\section*{Spreading of a Gaussian wave packet from the kernel}

\subsection*{The problem and the result}

An electron prepared in a small region of vacuum has a spread of momenta, and this spread widens its position distribution in flight. We compute the width twice: first by folding the initial wave function with the free propagator, then from the equations of motion of the position and momentum operators.

The particle has mass $m$, is nonrelativistic and moves on the whole $x$ axis with the Hamiltonian $\hat H=\hat p^2/2m$, where $\hat p=-i\hbar\,\partial/\partial x$ and $[\hat x,\hat p]=i\hbar$. Its state evolves as $\psi(t)=\hat U(t)\psi_0$ with $\hat U(t)=\exp(-i\hat Ht/\hbar)$, and we take $t>0$. By \emph{width} we mean the standard deviation of the probability density $|\psi|^2$. The initial state is the normalised Gaussian
\begin{equation}
\psi_0(x)=(2\pi s_0^2)^{-1/4}\exp\left[-\frac{(x-x_0)^2}{4s_0^2}+\frac{ip_0(x-x_0)}{\hbar}\right],
\label{eq:initial}
\end{equation}
whose density has mean $x_0$ and width $s_0$.

Both routes will show that the density stays Gaussian, with centre and width given by
\begin{equation}
\langle x\rangle_t=x_0+\frac{p_0t}{m},\qquad
s(t)^2=s_0^2+\left(\frac{\hbar t}{2ms_0}\right)^2 .
\label{eq:result}
\end{equation}
They will also show that, at a fixed time $t$, the final width is smallest for the initial width $s_0=s_{\rm opt}$, where
\begin{equation}
s_{\rm opt}^2=\frac{\hbar t}{2m},\qquad s_{\min}^2=\frac{\hbar t}{m}.
\label{eq:optimum}
\end{equation}
To shorten the algebra we define a spreading time $\tau$, a reduced time $\theta$ and a coordinate $\xi$ that moves with velocity $p_0/m$:
\begin{equation}
\tau=\frac{2ms_0^2}{\hbar},\qquad \theta=\frac{t}{\tau},\qquad \xi=x-x_0-\frac{p_0t}{m}.
\label{eq:scales}
\end{equation}
In these terms the width law reads $s^2=s_0^2(1+\theta^2)$.

\subsection*{Route 1: folding the packet with the kernel}

\paragraph{The kernel.}
The propagator, or kernel, $K_0(x,t;x')=\langle x|\hat U(t)|x'\rangle$ is the amplitude for going from $x'$ to $x$ in time $t$. Because the evolution is linear, the wave function at time $t$ is the sum of the contributions from all starting points:
\begin{equation}
\psi(x,t)=\int_{-\infty}^{\infty}K_0(x,t;x')\,\psi_0(x')\,dx'.
\label{eq:fold}
\end{equation}
We evaluate both the kernel and this fold with the Gaussian integral
\begin{equation}
\int_{-\infty}^{\infty}e^{-ay^2+by}\,dy=\sqrt{\frac{\pi}{a}}\;e^{b^2/4a},\qquad {\rm Re}\,a>0,
\label{eq:gauss}
\end{equation}
which holds for any complex $b$. All square roots are principal values, so that $\sqrt{i}=e^{i\pi/4}$.

A plane wave of momentum $p$ acquires the factor $\exp(-ip^2t/2m\hbar)$ in time $t$. Expanding $|x'\rangle$ in plane waves therefore gives
\begin{equation}
K_0(x,t;x')=\int_{-\infty}^{\infty}\frac{dp}{2\pi\hbar}\,
\exp\left[\frac{ip(x-x')}{\hbar}-\frac{ip^2t}{2m\hbar}\right].
\label{eq:planewaves}
\end{equation}
We define this oscillating integral by replacing $t$ with $t-i\epsilon$, where $\epsilon>0$. Equation~\eqref{eq:gauss} then applies with $a=(\epsilon+it)/2m\hbar$ and $b=i(x-x')/\hbar$, and the limit $\epsilon\to0$ yields
\begin{equation}
K_0(x,t;x')=\sqrt{\frac{m}{2\pi i\hbar t}}\;\exp\left[\frac{im(x-x')^2}{2\hbar t}\right].
\label{eq:kernel}
\end{equation}

\paragraph{Separating the drift.}
Insert Eqs.~\eqref{eq:initial} and~\eqref{eq:kernel} into Eq.~\eqref{eq:fold} and put $y=x'-x_0$. Since $x-x'=\xi-y+p_0t/m$, the phases of the kernel and of the packet combine to
\begin{equation}
\frac{m(x-x')^2}{2\hbar t}+\frac{p_0y}{\hbar}=\frac{m(\xi-y)^2}{2\hbar t}+\phi,\qquad
\phi=\frac{p_0(x-x_0)}{\hbar}-\frac{p_0^2t}{2m\hbar}.
\label{eq:phase}
\end{equation}
The phase $\phi$ does not contain $y$ and comes out of the integral. What remains depends on $x$ and $p_0$ through $\xi$, so the mean momentum shifts the density without changing its shape. With $m/2\hbar t=1/(4s_0^2\theta)$, the fold becomes
\begin{equation}
\psi(x,t)=\frac{(2\pi s_0^2)^{-1/4}\,e^{i\phi}}{\sqrt{4\pi i s_0^2\theta}}
\int_{-\infty}^{\infty}\exp\left[-\frac{y^2}{4s_0^2}+\frac{i(\xi-y)^2}{4s_0^2\theta}\right]dy .
\label{eq:reduced}
\end{equation}

\paragraph{Doing the integral.}
The exponent has the form $-ay^2+by+c$, now with
\begin{equation}
a=\frac{1+i\theta}{4is_0^2\theta},\qquad
b=-\frac{i\xi}{2s_0^2\theta},\qquad
c=\frac{i\xi^2}{4s_0^2\theta}.
\label{eq:abc}
\end{equation}
Here ${\rm Re}\,a=1/4s_0^2$ is positive, so Eq.~\eqref{eq:gauss} applies without further damping. The exponent after integration is
\begin{equation}
c+\frac{b^2}{4a}=\frac{i\xi^2}{4s_0^2\theta}\left(1-\frac{1}{1+i\theta}\right)
=-\frac{\xi^2}{4s_0^2(1+i\theta)}.
\label{eq:exponent}
\end{equation}
The factor $\sqrt{\pi/a}$ has the phase $\pi/4-\frac12\arctan\theta$, and the factor $1/\sqrt{4\pi is_0^2\theta}$ has the phase $-\pi/4$. Their product is the principal value of $(1+i\theta)^{-1/2}$, and hence
\begin{equation}
\psi(x,t)=\frac{(2\pi s_0^2)^{-1/4}}{\sqrt{1+i\theta}}\,
\exp\left[-\frac{\xi^2}{4s_0^2(1+i\theta)}+i\phi\right].
\label{eq:psi}
\end{equation}

\paragraph{Reading off the width.}
To form the density we use $|1+i\theta|=\sqrt{1+\theta^2}$ and ${\rm Re}\,[1/(1+i\theta)]=1/(1+\theta^2)$:
\begin{equation}
|\psi(x,t)|^2=\frac{1}{\sqrt{2\pi s^2}}\exp\left(-\frac{\xi^2}{2s^2}\right),\qquad
s^2=s_0^2(1+\theta^2).
\label{eq:density}
\end{equation}
This is a normalised Gaussian centred on $\xi=0$. Because $s_0\theta=\hbar t/2ms_0$, it proves Eq.~\eqref{eq:result}.

\paragraph{The best initial width.}
Hold $t$ fixed and write $u=s_0^2$, so that $s^2=u+(\hbar t/2m)^2/u$. The first term favours a narrow initial packet and the second a wide one. The derivative
\begin{equation}
\frac{d(s^2)}{du}=1-\left(\frac{\hbar t}{2mu}\right)^2
\label{eq:derivative}
\end{equation}
is negative below $u=\hbar t/2m$ and positive above it, so this point is the global minimum. Each of the two terms there equals $\hbar t/2m$, and their sum is $\hbar t/m$. This proves Eq.~\eqref{eq:optimum}.

\subsection*{Route 2: equations of motion for the operators}

\paragraph{Solving the motion.}
The second route uses neither the kernel nor the fold. In the Heisenberg picture the state stays fixed and an observable $\hat A$ evolves as $\hat A_H(t)=\hat U^\dagger\hat A\hat U$, with $d\hat A_H/dt=(i/\hbar)[\hat H,\hat A_H]$. The canonical commutator gives $[\hat p^2,\hat x]=-2i\hbar\hat p$, and $\hat p$ commutes with $\hat H$. Thus $d\hat x_H/dt=\hat p_H/m$ and $d\hat p_H/dt=0$, with the solution
\begin{equation}
\hat p_H(t)=\hat p,\qquad \hat x_H(t)=\hat x+\frac{\hat p\,t}{m},
\label{eq:heisenberg}
\end{equation}
valid for either sign of $t$.

\paragraph{The width of a general state.}
Take any initial state with finite second moments, and let $\langle\cdots\rangle$ denote averages in it. Define $\Delta\hat x=\hat x-\langle\hat x\rangle$ and $\Delta\hat p=\hat p-\langle\hat p\rangle$, together with the two variances and the covariance
\begin{equation}
\sigma_x^2=\langle\Delta\hat x^2\rangle,\qquad
\sigma_p^2=\langle\Delta\hat p^2\rangle,\qquad
C=\tfrac12\langle\Delta\hat x\,\Delta\hat p+\Delta\hat p\,\Delta\hat x\rangle .
\label{eq:moments}
\end{equation}
The average of Eq.~\eqref{eq:heisenberg} puts the centre at $\langle\hat x\rangle+\langle\hat p\rangle t/m$. The deviation from the centre is the operator $\Delta\hat x+\Delta\hat p\,t/m$. Squaring it, with the order of the factors kept, and averaging gives
\begin{equation}
s(t)^2=\sigma_x^2+\frac{2Ct}{m}+\frac{\sigma_p^2t^2}{m^2}.
\label{eq:general}
\end{equation}

\paragraph{The moments of the Gaussian.}
One differentiation of Eq.~\eqref{eq:initial} shows that
\begin{equation}
(\hat p-p_0)\,\psi_0=\frac{i\hbar}{2s_0^2}\,(\hat x-x_0)\,\psi_0 .
\label{eq:condition}
\end{equation}
Since $\langle\hat x\rangle=x_0$ and $\sigma_x=s_0$, this relation supplies the remaining moments. Its scalar product with $\psi_0$ gives $\langle\hat p\rangle=p_0$. Equating the norms of its two sides gives $\sigma_p=\hbar/2s_0$, so the packet has the minimum uncertainty product $\sigma_x\sigma_p=\hbar/2$. Its scalar product with $\Delta\hat x\,\psi_0$ gives $\langle\Delta\hat x\,\Delta\hat p\rangle=i\hbar/2$, and $C$, the real part of this quantity, vanishes.

Substituting these moments into Eq.~\eqref{eq:general} yields Eq.~\eqref{eq:result}. The growing term is now identified as the square of the distance $\sigma_vt$, where
\begin{equation}
\sigma_v=\frac{\sigma_p}{m}=\frac{\hbar}{2ms_0}
\label{eq:velocity}
\end{equation}
is the velocity spread. It adds to the initial width in quadrature because position and momentum are initially uncorrelated.

\paragraph{The shape of the density.}
To find the shape, apply $\hat U$ to Eq.~\eqref{eq:condition} and insert $\hat U^\dagger\hat U$ in front of $\psi_0$. Equation~\eqref{eq:heisenberg} at time $-t$ gives $\hat U\hat p\,\hat U^\dagger=\hat p$ and $\hat U\hat x\,\hat U^\dagger=\hat x-\hat pt/m$. The factor $\hat x-x_0$ therefore turns into $\xi-(\hat p-p_0)t/m$, and collecting the momentum terms leaves
\begin{equation}
(1+i\theta)(\hat p-p_0)\,\psi=\frac{i\hbar\,\xi}{2s_0^2}\,\psi .
\label{eq:evolved}
\end{equation}
This is a first-order differential equation in $x$. Solving it for $\psi^{-1}\partial\psi/\partial x$ and taking twice the real part gives
\begin{equation}
\frac{\partial}{\partial x}\ln|\psi|^2=-\frac{\xi}{s_0^2(1+\theta^2)}.
\label{eq:logderivative}
\end{equation}
Integration and normalisation reproduce the Gaussian density of Eq.~\eqref{eq:density}.

\paragraph{The minimum as an inequality.}
Completing the square in Eq.~\eqref{eq:general} gives
\begin{equation}
s(t)^2=\left(\sigma_x-\frac{\sigma_pt}{m}\right)^2+\frac{2t}{m}\,(\sigma_x\sigma_p+C).
\label{eq:square}
\end{equation}
By the uncertainty relation $\sigma_x\sigma_p\ge\hbar/2$, every state with $C\ge0$ obeys $s(t)^2\ge\hbar t/m$. Equality requires $C=0$, $\sigma_x\sigma_p=\hbar/2$ and $\sigma_x=\sigma_pt/m$. The Gaussian meets the first two conditions for any $s_0$, and the third fixes $s_0^2=\hbar t/2m$. This proves Eq.~\eqref{eq:optimum} a second time.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes use a constant mass, the kinetic energy $p^2/2m$ and an unbounded axis without a potential. Both use unitary evolution of a single particle, with no coupling to other charges or to an environment and no measurement between preparation and time $t$. In the minimisation, $t$ is fixed while $s_0$ varies.

\paragraph{Premises of the kernel route.}
Route 1 needs the explicit kernel, including the damping prescription that fixes the phase of its prefactor. It takes a pure initial state, and it needs the Gaussian form of that state to evaluate the fold with Eq.~\eqref{eq:gauss}. In return it delivers the complete wave function, Eq.~\eqref{eq:psi}, with its phase. Its minimum is taken within the family of packets in Eq.~\eqref{eq:initial}.

\paragraph{Premises of the operator route.}
Route 2 needs the canonical commutator, the linear solution~\eqref{eq:heisenberg} and finite second moments. Equations~\eqref{eq:general} and~\eqref{eq:square} therefore hold for non-Gaussian states, and also for a density matrix $\hat\rho$ with $\langle\hat A\rangle={\rm Tr}\,(\hat\rho\hat A)$. The Gaussian enters through Eq.~\eqref{eq:condition}, which fixes the moments and the shape. Equation~\eqref{eq:evolved} leaves an overall time-dependent phase undetermined. The minimum found by this route extends to all states with $C\ge0$.

\paragraph{Why the sign of the covariance matters.}
Multiply Eq.~\eqref{eq:initial} by the phase factor $\exp[-i\kappa(x-x_0)^2/4s_0^2]$ with $\kappa>0$, which leaves the initial density unchanged. The right side of Eq.~\eqref{eq:condition} gains the factor $1+i\kappa$, so $C=-\hbar\kappa/2$ and $\sigma_p^2=\hbar^2(1+\kappa^2)/4s_0^2$. Equation~\eqref{eq:general} becomes
\begin{equation}
s(t)^2=s_0^2\left[(1-\kappa\theta)^2+\theta^2\right].
\label{eq:focused}
\end{equation}
This packet contracts at first. Choosing $\kappa=1/\theta$ for the time of interest gives $s=\hbar t/2ms_0$, which lies below $\sqrt{\hbar t/m}$ when $s_0^2>\hbar t/4m$. The bound in Eq.~\eqref{eq:optimum} thus does not extend to all converging packets.

\subsection*{A vacuum electron localised to 1 nm}

Take the free-electron mass and $s_0$ = 1 nm. The spreading time is $\tau$ = 17.3 fs and the velocity spread is $\sigma_v$ = 57.9 km/s. The width doubles at $t=\sqrt3\,\tau$, which is 29.9 fs. As $t\to\infty$ the ratio $s/t$ tends to $\sigma_v$, so halving the initial width doubles the final rate of spreading.

The table lists the width of this packet from Eq.~\eqref{eq:result}, beside the best initial width and the smallest final width from Eq.~\eqref{eq:optimum}.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (fs) & $s(t)$ (nm) & $s_{\rm opt}$ (nm) & $s_{\min}$ (nm)\\
\hline
1 & 1.00 & 0.241 & 0.340\\
10 & 1.16 & 0.761 & 1.08\\
100 & 5.87 & 2.41 & 3.40\\
1000 & 57.9 & 7.61 & 10.8\\
\hline
\end{tabular}
\end{center}

Since $s_{\rm opt}^2=s_0^2\,t/\tau$, the chosen packet is the optimal one at $t=\tau$. For a longer flight, the optimal packet starts wider.

The width $s(t)$ of a free electron is plotted against time on logarithmic axes for $s_0$ = 0.25, 1 and 4 nm, together with the bound $s_{\min}=\sqrt{\hbar t/m}$. Each packet keeps nearly its initial width for $t\ll\tau$ and grows as $\sigma_vt$ for $t\gg\tau$, so the one that starts narrowest ends widest. Each curve touches the bound at its own spreading time $t=\tau$ and lies above it at all other times.

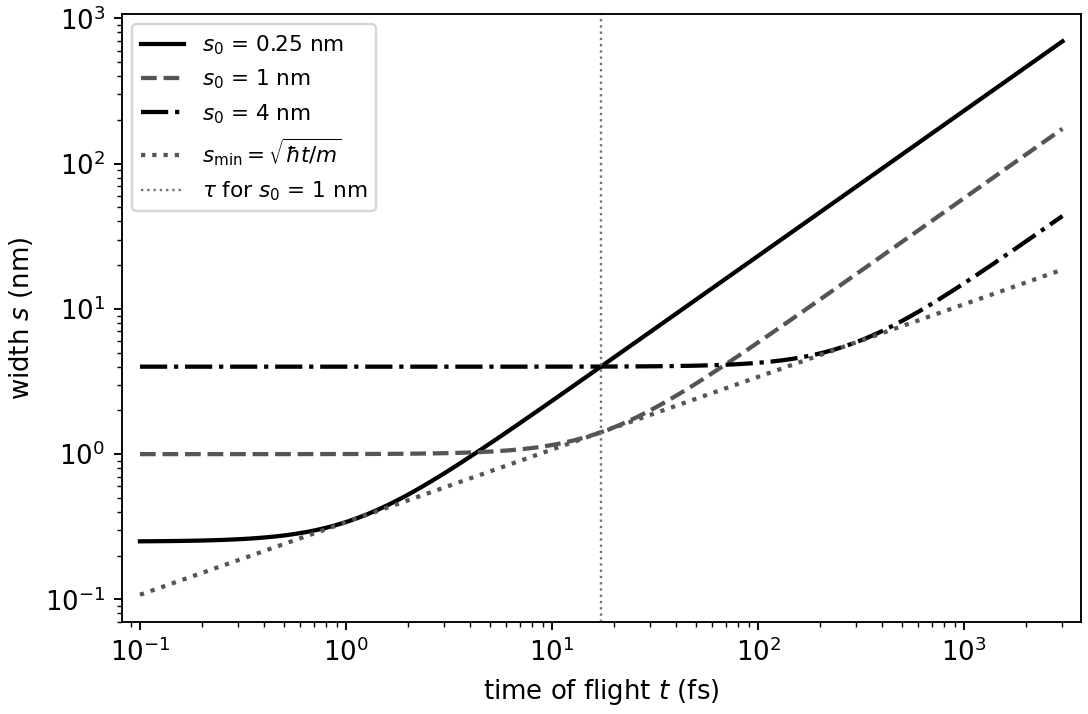

In three dimensions the free Hamiltonian is a sum of three commuting terms, so a product of three Gaussians obeys Eq.~\eqref{eq:result} along each axis. Let the electron cross a field-free gap of length $L$ = 1000 nm with longitudinal mean momentum $p_z$ and energy $E=p_z^2/2m$ = 100 eV. Its centre arrives after $t=mL/p_z$, which is 169 fs. At that time a transverse width of 1 nm has grown to 9.81 nm. Starting instead from $s_{\rm opt}$ = 3.12 nm gives the smaller final width $s_{\min}$ = 4.42 nm.

In terms of the de Broglie wavelength $\lambda=2\pi\hbar/p_z$, here 0.123 nm, the smallest transverse width of an initially uncorrelated packet satisfies
\begin{equation}
s_{\min}^2=\frac{\hbar L}{p_z}=\frac{\lambda L}{2\pi}=\frac{\hbar L}{\sqrt{2mE}}.
\label{eq:gap}
\end{equation}
Halving this width therefore takes a gap one quarter as long, or an energy 16 times as large.